Front locking by harmonic averaging: how the error responds to a change

Model and question

A phosphorus front in silicon is modelled in one dimension by the flux law J = −D ∂c/∂x with D = K c^m. Here c is the dopant concentration, K > 0 and m > 1. A finite-volume solver stores one concentration per cell on a uniform mesh of spacing h. The front lies on the face between a filled cell at concentration C and a background cell at eC. The letter e denotes this concentration ratio, with 0 < e < 1. The flux into the background cell is

J = D_face C(1 − e)/h,

where the face diffusivity D_face is built from the two cell values.

The base case has m = 2 and e = 0.01. We assume C = 10²⁰ cm⁻³, a filled-cell diffusivity D₁ = K C^m = 10⁻¹⁴ cm²/s and h = 2 nm. All results below belong to this model.

The solver takes D_face as the harmonic mean of the cell diffusivities. How do its flux error and the time to fill the background cell respond to each of these changes, made one at a time?

A. The background concentration is ten times lower.
B. C is doubled at fixed K and fixed background concentration.
C. The exponent rises from 2 to 3 at fixed D₁.
D. K is doubled.
E. The mesh spacing is halved, with the same step across one face.
F. A constant diffusivity δD₁ is added to D, with an assumed δ = 0.01.

The flux ratio

Define the Kirchhoff potential Φ(c) = K c^(m+1)/(m + 1), so that J = −∂Φ/∂x. In steady state without sources, J is constant between the cell centres. Then Φ is linear in x and J = [Φ(C) − Φ(eC)]/h. The face diffusivity that reproduces this flux is the Kirchhoff mean,

D_K = D₁(1 − e^(m+1))/[(m + 1)(1 − e)].  (1)

The harmonic mean follows from giving each half of the interval the constant diffusivity of its own cell and requiring the same flux in both halves. With D₂ = D₁e^m in the background cell,

D_H = 2D₁D₂/(D₁ + D₂) = 2D₁e^m/(1 + e^m).  (2)

The ratio of the harmonic flux to the Kirchhoff flux is therefore

R = D_H/D_K = 2(m + 1)e^m (1 − e)/[(1 + e^m)(1 − e^(m+1))].  (3)

As e tends to zero, each bracket containing e tends to 1, which leaves

R ≈ 2(m + 1)e^m.  (4)

In this limit D_H ≈ 2D₂ is set by the background cell, while D_K ≈ D₁/(m + 1) is set by the filled cell.

For m = 2, equation (3) becomes R = 6/[z(z + 1)] with z = e + 1/e. Since z falls towards 2 as e rises towards 1, R rises towards 1 from below: the harmonic flux is too small.

In the base case the Kirchhoff flux is 1.67 × 10¹² cm⁻² s⁻¹ and the harmonic flux is 9.90 × 10⁸ cm⁻² s⁻¹. Their ratio is R = 5.94 × 10⁻⁴, against 6.00 × 10⁻⁴ from (4).

The filling time

To turn the flux into a time, hold the filled cell at C and close the far face of the background cell. Write the rising concentration of that cell as uC. Its dopant balance is hC du/dt = D_face C(1 − u)/h, with u replacing e in (1) or (2). Define the filling time as the time from u = e to u = 1/2, for e < 1/2. With τ = h²/D₁,

t = τ ∫ D₁ du/[D_face(u)(1 − u)], from e to 1/2.  (5)

The Kirchhoff time t_K has the integrand (m + 1)/(1 − u^(m+1)), which stays finite at u = 0. The harmonic time t_H has the integrand (1 + u^m)/[2u^m (1 − u)], which grows as 1/(2u^m) at small u. Integrating this leading term from e to infinity gives the small-e form

t_H ≈ τ e^(1−m)/[2(m − 1)].  (6)

For m = 2 the full integrand splits into 1/(2u²) + 1/(2u) + 1/(1 − u), so

t_H = (τ/2)[1/e − 2 − ln(2e) + 2 ln(2 − 2e)].  (7)

The base case has τ = 4 s, t_K = 6.08 s and t_H = 207 s; equation (6) gives 200 s. We call t_H/t_K the delay. It equals 34.0, less than the initial flux deficit 1/R = 1684, because R rises as the cell fills.

Predictions by reasoning

A. Lower background. For m = 2, equations (4) and (6) give R ∝ e² and t_H ∝ 1/e. Dividing e by ten should multiply R by 0.010 and t_H by 10. The locking becomes stronger.

B. Higher peak. Doubling C halves e, so R should fall to a quarter. It also multiplies D₁ by four, so τ falls to a quarter while 1/e doubles. The harmonic time should halve. The Kirchhoff time follows τ and falls to about a quarter. The cell fills sooner, yet the delay about doubles.

C. Steeper law. Equation (4) changes from 6e² to 8e³, a factor 4e/3 = 0.0133. Equation (6) changes from τ/(2e) to τ/(4e²), a factor 1/(2e) = 50. The locking becomes stronger.

D. Larger K. Both means are proportional to K, so K cancels in R. Both times halve with τ, and the delay is unchanged.

E. Finer mesh. Equation (3) does not contain h, so R is unchanged at fixed e. Both times fall to a quarter with τ, and the delay is again unchanged.

F. Added constant diffusivity. Let D₁ still denote K C^m. Each cell diffusivity gains δD₁, so the means become

D_H = 2D₁(1 + δ)(δ + e^m)/(1 + 2δ + e^m),
D_K = D₁{δ + (1 − e^(m+1))/[(m + 1)(1 − e)]}.  (8)

For m = 2 and small δ and e, this gives R ≈ 6(δ + e²). R should rise by the factor 1 + δ/e² = 101. The leading integrand in (5) becomes 1/[2(δ + u²)], and integrating it from e to infinity gives

t_H ≈ τ arctan(√δ/e)/(2√δ).

The harmonic time should be multiplied by (e/√δ) arctan(√δ/e) = 0.147. The locking becomes weaker.

Check by calculation

The calculated values use the full means (1) and (2), or (8) for change F, and numerical integration of (5). Each factor is the new value divided by the base value.

Change | R factor, predicted | R factor, calculated | t_H factor, predicted | t_H factor, calculated | Delay
A | 0.0100 | 0.0101 | 10 | 9.74 | 325
B | 0.250 | 0.251 | 0.500 | 0.494 | 66.4
C | 0.0133 | 0.0133 | 50 | 49.4 | 1280
D | 1 | 1 | 1/2 | 0.500 | 34.0
E | 1 | 1 | 1/4 | 0.250 | 34.0
F | 101 | 97.1 | 0.147 | 0.151 | 5.24

Every predicted sign is confirmed, and every predicted factor lies within 5 % of the calculated one.

Change A separates the two schemes. It multiplies t_H by 9.74 but lengthens t_K by 1.8 %. The strong dependence of the filling time on the background is thus produced by the averaging rule. Changes B, D and E all shorten t_H, and none of them reduces the delay.

As the background falls, the harmonic filling time approaches the form (6) and grows as 1/e without bound, while the Kirchhoff time levels off at 6.20 s. The constant diffusivity of change F, with δ = 0.01, limits the harmonic time to 33.2 s. The curves show the filling time against e for m = 2 and τ = 4 s.

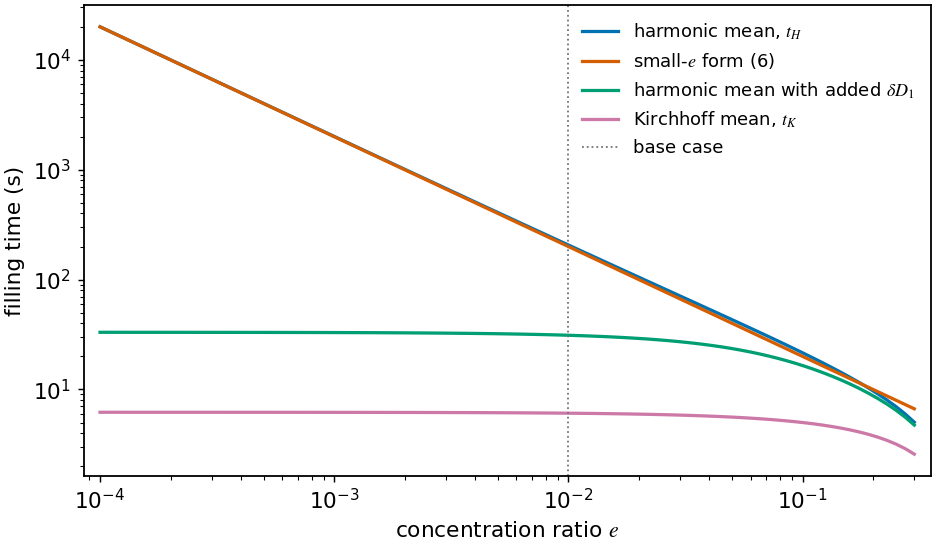

The empty cell

Carry change A to its end, e = 0, with no constant term in D. The harmonic balance reads

τ du/dt = 2u^m (1 − u)/(1 + u^m).

For 0 ≤ u ≤ 1 and m > 1 the right side is at most 2u, so u(t) ≤ u(0) exp(2t/τ). A cell that starts empty stays empty, and the front is blocked completely.

The constant term of change F removes this block: an initially empty cell then reaches C/2 in 33.2 s. The Kirchhoff mean removes it without altering the diffusion law. Its flux into an empty cell is D₁C/[(m + 1)h], and with the other base values unchanged that cell reaches C/2 in 6.20 s.